# An electron enters a spin-orbit wire

In a wire with strong Rashba coupling, the energy curves of opposite spins are shifted to opposite sides of wavenumber $k=0$, where they cross. A weak magnetic field along the wire, perpendicular to the spin-orbit axis, splits this crossing. It opens a small energy gap in which one of two forward channels is missing. The notes follow an electron from a dense lead through a smooth contact into such a wire. The calculation treats a single electron in an exceptionally clean wire, without disorder or interactions, using round parameters typical of narrow-gap III-V semiconductors with strong coupling.

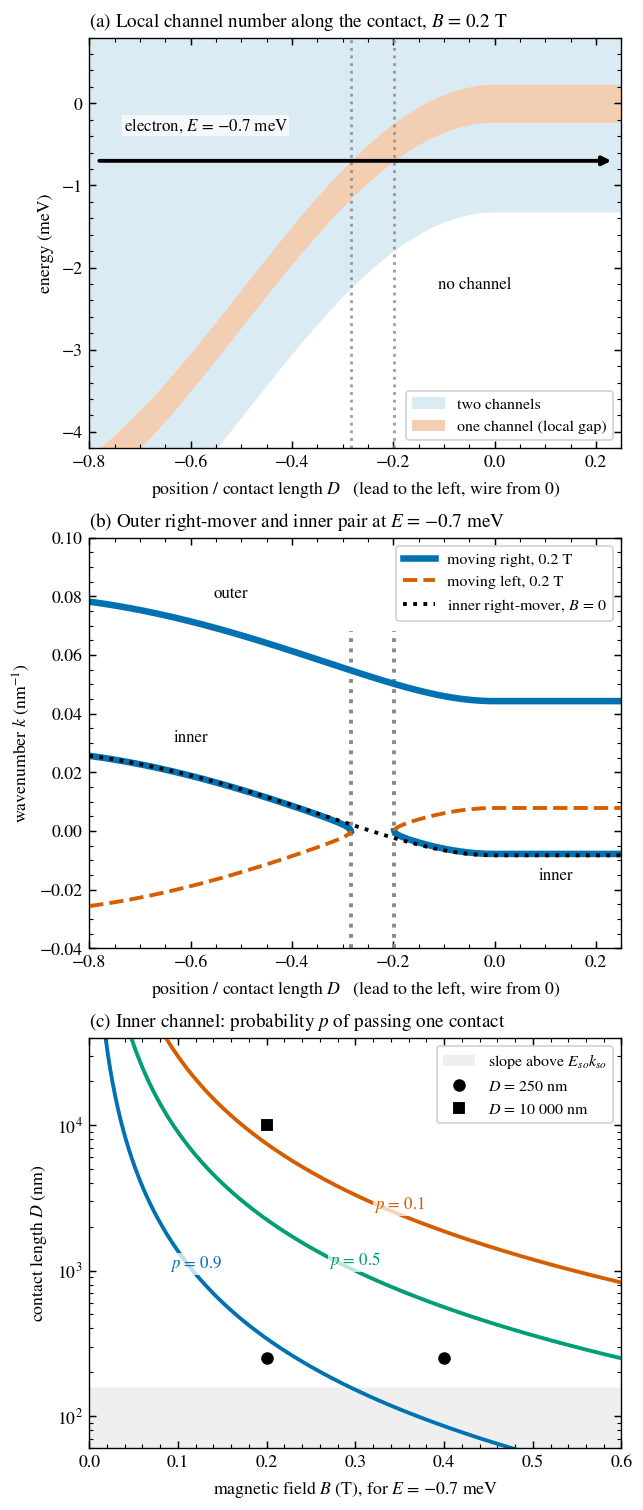

**1. Panel (a), the two ends of the arrow.** The arrow is level because the electron keeps its energy while the potential rises beneath it. Both ends lie in blue, so lead and wire each offer two forward channels. But the arrow starts above the orange strip and finishes below it. However the contact is shaped, a continuous rise in potential must carry the strip across the electron's energy somewhere.

**2. Panel (b), the upper blue curve.** If the electron arrives in the outer channel, the crossing is uneventful: its curve runs unbroken past both dotted lines. The field mixes opposite spins most effectively near $k=0$, and this electron stays far from there. Fully transmitted, the outer channel contributes one conductance quantum, $e^2/h$. The remaining notes follow an electron in the inner channel.

**3. Panel (b), the left dotted line.** Here the inner right-mover meets its left-moving partner at $k=0$. Their meeting is a turning point: the electron can go back into the lead along the dashed branch. Between the dotted lines there is no travelling inner wave, only a decaying one. To enter the wire in this channel, the electron has to tunnel.

**4. Panel (a), between the dotted lines.** The figure contains what is needed to estimate the tunnelling. The lines are about $0.085\,D$ apart, where $D$ is the contact length. For $D=250$ nm, the forbidden stretch is therefore $w\approx21$ nm.

The decay length at the gap centre is $\ell=\alpha/\Delta$. Here $\alpha=100$ meV nm is the spin-orbit strength and $\Delta$ is half the height of the orange strip, about 0.23 meV, so $\ell\approx430$ nm. Between the dotted lines the strip climbs almost in a straight line. For a straight slope, the wave equation near $k=0$ is the Landau–Zener problem, whose exact solution holds for thin and thick barriers alike. It gives the probability of passing as

$$p=\exp\left(-\frac{\pi w}{2\ell}\right)\approx\exp\left(-\frac{\pi\times21}{2\times430}\right)\approx0.926.$$

The barrier is so much thinner than the decay length that the electron almost always gets through.

**5. Panel (b), just beyond the right dotted line.** Compare the colours on the two sides of the gap. The inner blue branch has changed sides: the electron still moves right, but its wavenumber is now negative. The black dotted curve, drawn for zero field, shows the connection and passes smoothly through $k=0$.

The electron does not stop there, because spin-orbit coupling adds to its velocity. Without the field, the speed on this branch is proportional to $k+k_{so}$, with $k_{so}=0.026$ nm⁻¹. Put in the dotted curve's values at the left edge of the panel and on its flat part in the wire: the electron has slowed to about a third of its earlier speed, without reversing.

**6. Panel (c), the square above the left-hand dot.** Now stretch the contact to 10 000 nm, keeping the field and the electron's energy fixed. The forbidden stretch grows in proportion, to about 850 nm, or two decay lengths. The square's position relative to the orange curve tells you how the electron fares.

This gentler entrance changes the conductance even though the wire still has two channels. A separate scattering calculation for a 1500 nm wire with a contact at each end, averaged over energies from −0.9 to −0.5 meV, gives $1.80\,e^2/h$ with the short contacts and $1.01\,e^2/h$ with the long ones. A conductance near one quantum can thus come from a two-channel wire whose contacts feed only one channel well.

**7. Panel (c), from the left dot to the right dot.** Doubling the field makes the forbidden stretch twice as wide and the decay length half as long. The exponent grows fourfold, so the passage probability becomes $0.926^4\approx0.74$. The right dot has accordingly moved into the region between the blue and green curves.

**8. Panel (c), where the blue curve enters the grey band.** Shortening the contact helps the electron tunnel, but eventually the potential changes too abruptly for its wavelength. Ordinary reflection then matters, and the plotted $p$ does not include it. The grey edge marks the order of magnitude of this limit, not a sharp boundary.

Follow the blue curve down to that edge and read the field there. Beyond it, no contact length above the grey band gives this electron a 90% chance of tunnelling through. A good entrance must be steep on the scale of the magnetic gap, yet gentle on the scale of the electron's wavelength; raising the field squeezes the room between these demands.